\section*{Minimum supply of a complementary subthreshold inverter: limits and scaling}

\section{Model and conventions}

An n-type transistor has its source at ground. A p-type transistor has its source at the supply $V>0$. Their gates share the input $V_{\rm in}$, their drains share the output $V_{\rm out}$, and no static load current is drawn. Currents are magnitudes, $q>0$ is the elementary charge, and $0<V_{\rm out}<V$.

Premises:
\begin{itemize}
\item Both channels are nondegenerate and below threshold. Gate leakage and series resistance are left out.
\item The pair is matched: equal $I_0$, equal swing factor $b>0$, equal barrier-lowering coefficient $0\le d<1$.
\item A drain voltage $V_{DS}$ lowers the source barrier as much as an extra gate voltage $d\,V_{DS}$ would.
\end{itemize}

The n-type current is then
\begin{equation}
I_n=I_0\exp\!\left[\frac{q(V_{\rm in}+dV_{\rm out})}{bkT}\right]\left(1-e^{-qV_{\rm out}/kT}\right).
\end{equation}
The threshold voltage is absorbed in $I_0$. The last factor is forward minus backward injection. The p-type current follows from $V_{\rm in}\to V-V_{\rm in}$ and $V_{\rm out}\to V-V_{\rm out}$.

\section{Dimensional analysis}

The static inputs are $V_{\rm in}$, $V$, $kT/q$, $I_0$, $b$ and $d$.
\begin{itemize}
\item Only $I_0$ carries the dimension of current, so the transfer curve cannot contain it. Explicitly, $I_0$ cancels in $I_n=I_p$.
\item All voltages scale with $kT/q$. Hence any critical supply has the form $(kT/q)\,\Phi(b,d)$.
\end{itemize}

Define the half-supply and the deviations from midpoint in thermal units:
\begin{equation}
u=\frac{qV}{2kT},\qquad x=\frac{q}{kT}\left(V_{\rm in}-\frac V2\right),\qquad y=\frac{q}{kT}\left(V_{\rm out}-\frac V2\right).
\end{equation}
Taking the logarithm of $I_n=I_p$ gives the transfer curve solved for its input:
\begin{equation}
x=-g(y),\qquad g(y)=dy+\frac b2\ln\frac{1-e^{-u-y}}{1-e^{-u+y}},\qquad |y|<u.
\end{equation}
The function $g$ is odd and increasing.

\section{Gain and minimum supply}

With $h(u)=1/(e^u-1)$, differentiation gives
\begin{equation}
g'(y)=d+\frac b2\left[h(u+y)+h(u-y)\right].
\end{equation}
The gain is $-dV_{\rm out}/dV_{\rm in}=1/g'(y)$. At the midpoint, $y=0$:
\begin{equation}
A=\frac{1}{d+b/(e^{u}-1)}.
\end{equation}
Since
\begin{equation}
h''(u)=\frac{e^u(e^u+1)}{(e^u-1)^3}>0,
\end{equation}
$h$ is convex and $g'(y)$ is smallest at $y=0$. The midpoint gain is therefore the largest gain on the curve.

The condition $A>1$ reads $e^u-1>b/(1-d)$. Define
\begin{equation}
r=\frac{b}{1-d},\qquad V_{\min}=\frac{2kT}{q}\ln(1+r).
\end{equation}
Gain above one requires $V>V_{\min}$, and every such supply provides it.

For a prescribed midpoint gain $A_0<1/d$ the same algebra gives
\begin{equation}
V(A_0)=\frac{2kT}{q}\ln\!\left[1+\frac{b}{1/A_0-d}\right].
\end{equation}
This diverges as $A_0\to1/d$.

\section{The same threshold for a latch}

Connect two identical inverters in a ring. Their node deviations $x,y$ obey $x=-g(y)$ and $y=-g(x)$. Put $Y=-y$, so that $x=g(Y)$ and $Y=g(x)$. If $x>Y$, monotonic $g$ gives $Y=g(x)>g(Y)=x$, a contradiction. The case $x<Y$ fails in the same way. Hence $Y=x$, and the states are the solutions of
\begin{equation}
g(x)=x.
\end{equation}
Division by $1-d$ leaves $r$ as the one device parameter:
\begin{equation}
\frac{2x}{r}=\ln\frac{1-e^{-u-x}}{1-e^{-u+x}}.
\end{equation}
For $x\ne0$ this is linear in $e^{-u}$ after exponentiation. Solving it yields
\begin{equation}
e^{u}=\frac{\sinh[(1+1/r)x]}{\sinh(x/r)}.
\end{equation}
The right side grows with $x>0$, because $t\coth t$ grows with $t>0$. It starts at $1+r$ for $x\to0$ and is unbounded. So:
\begin{itemize}
\item $V\le V_{\min}$: the midpoint is the single state.
\item $V>V_{\min}$: two further states appear, at node deviations $(x_*,-x_*)$ and $(-x_*,x_*)$.
\end{itemize}

Stability: give each node a capacitance to ground. Let $G_i>0$ be the output conductance of node $i$ divided by its capacitance. The linearised matrix is
\begin{equation}
\begin{pmatrix}-G_1&-A_1G_1\\-A_2G_2&-G_2\end{pmatrix},\qquad \det=G_1G_2(1-A_1A_2).
\end{equation}
Its trace is negative, so a state is stable for $A_1A_2<1$ and unstable for $A_1A_2>1$. Above $V_{\min}$ the midpoint has gain above one and is unstable. For $x>0$, $g$ is convex and crosses the line $x$ from below at $x_*$, so $g'(x_*)>1$. Both outer states have gain below one and are stable. Thus $V_{\min}$ is also the minimum supply for two stored states in this model.

\section{Regimes of the supply}

\textbf{Small supply.} From $h(u)=1/u-1/2+O(u)$,
\begin{equation}
A=\frac ub\left[1+\left(\frac12-\frac db\right)u+O(u^2)\right].
\end{equation}
The gain starts linearly, as $qV/(2bkT)$. Barrier lowering enters in the first correction.

\textbf{Large supply, $d>0$.} Expansion in $e^{-u}$ gives
\begin{equation}
A=\frac1d-\frac{b}{d^2}e^{-u}+O(e^{-2u}).
\end{equation}
The ceiling is $1/d$. For $d=0$ there is no ceiling: $A=(e^u-1)/b$.

\textbf{Crossovers.} Two markers are used.
\begin{itemize}
\item Small-supply marker: the first correction equals the leading term. For $2d<b$ this occurs at
\begin{equation}
V_{\rm lin}=\frac{2kT}{q}\,\frac{2b}{b-2d}.
\end{equation}
\item Start of the ceiling: the two terms in $1/A$ are equal. This occurs at
\begin{equation}
V_{\times}=\frac{2kT}{q}\ln\!\left(1+\frac bd\right),\qquad A(V_\times)=\frac1{2d}.
\end{equation}
\end{itemize}
Comparison of the logarithms shows $V_{\min}<V_\times$ exactly when $d<1/2$.

The passage of the midpoint gain from its linear start to the ceiling $1/d$ is plotted against the supply for $T=$ 300 K, $b=$ 1.05 and $d=$ 0.03, together with the linear term and the case $d=0$ at the same $b$. The full gain rises above the linear term, crosses one at $V_{\min}$ and reaches half its ceiling at $V_\times$. Without barrier lowering it keeps growing.

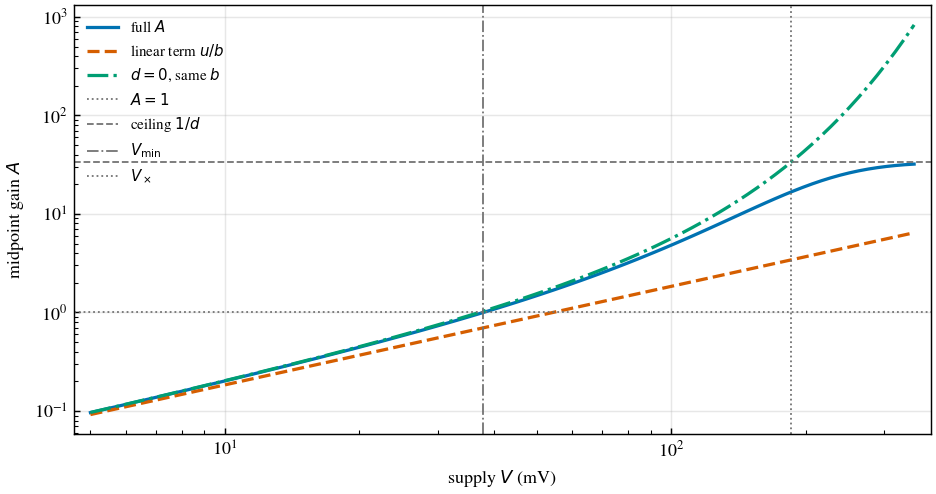

\section{Regimes of the swing factor}

\textbf{Gain at fixed supply.} Let $E=e^u-1$. Then, for $d>0$,
\begin{equation}
A=\begin{cases}\dfrac1d\left(1-\dfrac{b}{dE}+\dots\right), & b\ll dE,\\
\dfrac Eb\left(1-\dfrac{dE}{b}+\dots\right), & b\gg dE.\end{cases}
\end{equation}
The crossover is at $b=dE$. Below it the drain sets the gain; above it the swing factor does.

\textbf{Minimum supply.} In terms of $r$,
\begin{equation}
\frac{qV_{\min}}{2kT}=\begin{cases}r-r^2/2+\dots, & r\ll1,\\ \ln r+1/r+\dots, & r\gg1.\end{cases}
\end{equation}
The two terms of $1+r$ are equal at $r=1$, which marks the crossover from linear to logarithmic growth.

\textbf{Near the ideal pair.} Put $b=1+\beta$ with $|\beta|,d\ll1$. To second order
\begin{equation}
V_{\min}=\frac{kT}{q}\left[2\ln2+(\beta+d)+\frac{(\beta+d)(3d-\beta)}{4}+\dots\right].
\end{equation}
An equal small increase of $b$ or of $d$, with the other held fixed, costs the same supply to first order.

\section{Electrostatic bound on the two parameters}

Let the barrier top couple to gate, drain and source through capacitances $C_G>0$, $C_D\ge0$ and $C_S\ge0$. Leave mobile charge out of the balance. With the source as reference, and up to a constant, the barrier-top potential is
\begin{equation}
\psi=\frac{C_GV_{GS}+C_DV_{DS}}{C_G+C_D+C_S}.
\end{equation}
Thermal injection varies as $e^{q\psi/kT}$. Comparison with the current law gives
\begin{equation}
d=\frac{C_D}{C_G},\qquad b=1+d+s,\qquad s=\frac{C_S}{C_G}\ge0.
\end{equation}
Hence $b\ge1+d$ and $r\ge1$. The linear branch $r\ll1$ is closed to this model. The minimum supply separates into a source part and a drain part:
\begin{equation}
V_{\min}=\frac{2kT}{q}\left[\ln(2+s)-\ln(1-d)\right]\ge\frac{2kT}{q}\ln2.
\end{equation}
Equality holds for $s=d=0$, that is, for perfect gate control.

\textbf{Source coupling.} The source part is
\begin{equation}
\ln(2+s)=\begin{cases}\ln2+s/2+\dots,&s\ll2,\\ \ln s+2/s+\dots,&s\gg2,\end{cases}
\end{equation}
with its crossover at $s=2$.

\section{Regimes of barrier lowering}

The answer depends on what is held fixed.

\textbf{Fixed $b$.} This describes a fit in which swing and barrier lowering are independent:
\begin{equation}
\frac{qV_{\min}}{2kT}=\begin{cases}\ln(1+b)+\dfrac{b}{1+b}\,d+\dots,&d\ll1,\\
\ln\dfrac{b}{1-d}+\dfrac{1-d}{b}+\dots,&1-d\ll b.\end{cases}
\end{equation}

\textbf{Fixed $s$.} This describes a change of drain capacitance alone, which also raises $b$:
\begin{equation}
\frac{qV_{\min}}{2kT}=\ln(2+s)+d+\frac{d^2}{2}+\dots,\qquad d\ll1.
\end{equation}
At $b=1$ and $d=0$, the slope at fixed $s$ is twice the slope at fixed $b$.

As $d\to1$ the supply diverges logarithmically in both cases. At fixed $s$, take the crossover where the drain part equals the source part:
\begin{equation}
d_\times=\frac{1+s}{2+s}.
\end{equation}
There $V_{\min}$ is twice its value at $d=0$.

\section{Temperature}

At fixed $b$ and $d$, $V_{\min}\propto T$. A fixed supply gives gain above one for
\begin{equation}
T<T_{\max}=\frac{qV}{2k\ln(1+r)}.
\end{equation}
For $d>0$, low temperature is the large-$u$ regime: the gain approaches $1/d$ with a deficit proportional to $e^{-qV/2kT}$. High temperature is the small-$u$ regime: the gain falls as $1/T$, with a relative correction proportional to $1/T$. The start of the ceiling lies at
\begin{equation}
T_\times=\frac{qV}{2k\ln(1+b/d)}.
\end{equation}

\section{Logic levels of the latch}

Let $\delta=q(V-V_{\min})/(2kT)$, and set $a=1+1/r$, $c=1/r$.

\textbf{Just above $V_{\min}$.} Use $\ln(\sinh t/t)=t^2/6-t^4/180+\dots$ in the closed form:
\begin{equation}
\delta=\frac{a^2-c^2}{6}x_*^2-\frac{a^4-c^4}{180}x_*^4+\dots
\end{equation}
Inversion gives
\begin{equation}
x_*^2=X+\frac{a^2+c^2}{30}X^2+\dots,\qquad X=\frac{6r\delta}{r+2}.
\end{equation}
The separation of the levels, $2x_*kT/q$, therefore opens as $\sqrt{V-V_{\min}}$.

\textbf{Large supply.} Let $w=u-x_*$, the distance of each level from its rail in thermal units. The closed form gives
\begin{equation}
w=\ln\frac{1-e^{-2ax_*}}{1-e^{-2cx_*}}.
\end{equation}
Iteration with $x_*=u-w$ yields
\begin{equation}
w=e^{-2u/r}\left[1+\left(\frac2r+\frac12\right)e^{-2u/r}-e^{-2u}+\dots\right].
\end{equation}
The levels approach the rails exponentially, with voltage scale $rkT/q$ in $V$.

\textbf{Crossover.} Take the supply $V_{1/2}$ at which the separation is half the supply, $x_*=u/2$:
\begin{equation}
e^{u}\sinh\frac{u}{2r}=\sinh\left[\left(1+\frac1r\right)\frac u2\right],\qquad u>0.
\end{equation}

\section{Numbers for a silicon nanosheet pair}

The given model parameters are $T=$ 300 K, $b=$ 1.05 and $d=$ 0.03. They fix the following values.

\begin{center}
\begin{tabular}{lr}
Quantity & Value\\ \hline
Thermal voltage $kT/q$ & 25.9 mV\\
Swing $(bkT/q)\ln10$ per decade & 62.5 mV\\
Reduced parameter $r$ & 1.082\\
Source coupling $s=b-1-d$ & 0.020\\
Floor $(2kT/q)\ln2$ & 35.8 mV\\
Minimum supply $V_{\min}$ & 37.9 mV\\
Half-separation supply $V_{1/2}$ & 41.9 mV\\
Small-supply marker $V_{\rm lin}$ & 110 mV\\
Start of ceiling $V_\times$ & 185 mV\\
Gain ceiling $1/d$ & 33.3\\
Drain crossover $d_\times$ at this $s$ & 0.505
\end{tabular}
\end{center}

\begin{itemize}
\item The pair needs 2.09 mV more than the floor. The first-order term $(kT/q)(\beta+d)$ gives 2.07 mV.
\item A midpoint gain of 10 needs 143 mV.
\item At a given supply of 50 mV, and with $b$ and $d$ held fixed, $T_{\max}=$ 395 K and $T_\times=$ 81.0 K.
\end{itemize}

Gain and lower logic level at four given supplies, at 300 K:

\begin{center}
\begin{tabular}{rrrr}
$V$ (mV) & $V/V_{\min}$ & $A$ & Lower level (mV)\\ \hline
50 & 1.32 & 1.48 & 6.18\\
100 & 2.64 & 4.82 & 0.760\\
200 & 5.27 & 19.1 & 0.0204\\
300 & 7.91 & 30.1 & 5.71 × 10⁻⁴
\end{tabular}
\end{center}

The upper level is $V$ minus the lower level. For these parameters the order is
\begin{equation}
V_{\min}<V_{1/2}<V_{\rm lin}<V_\times.
\end{equation}
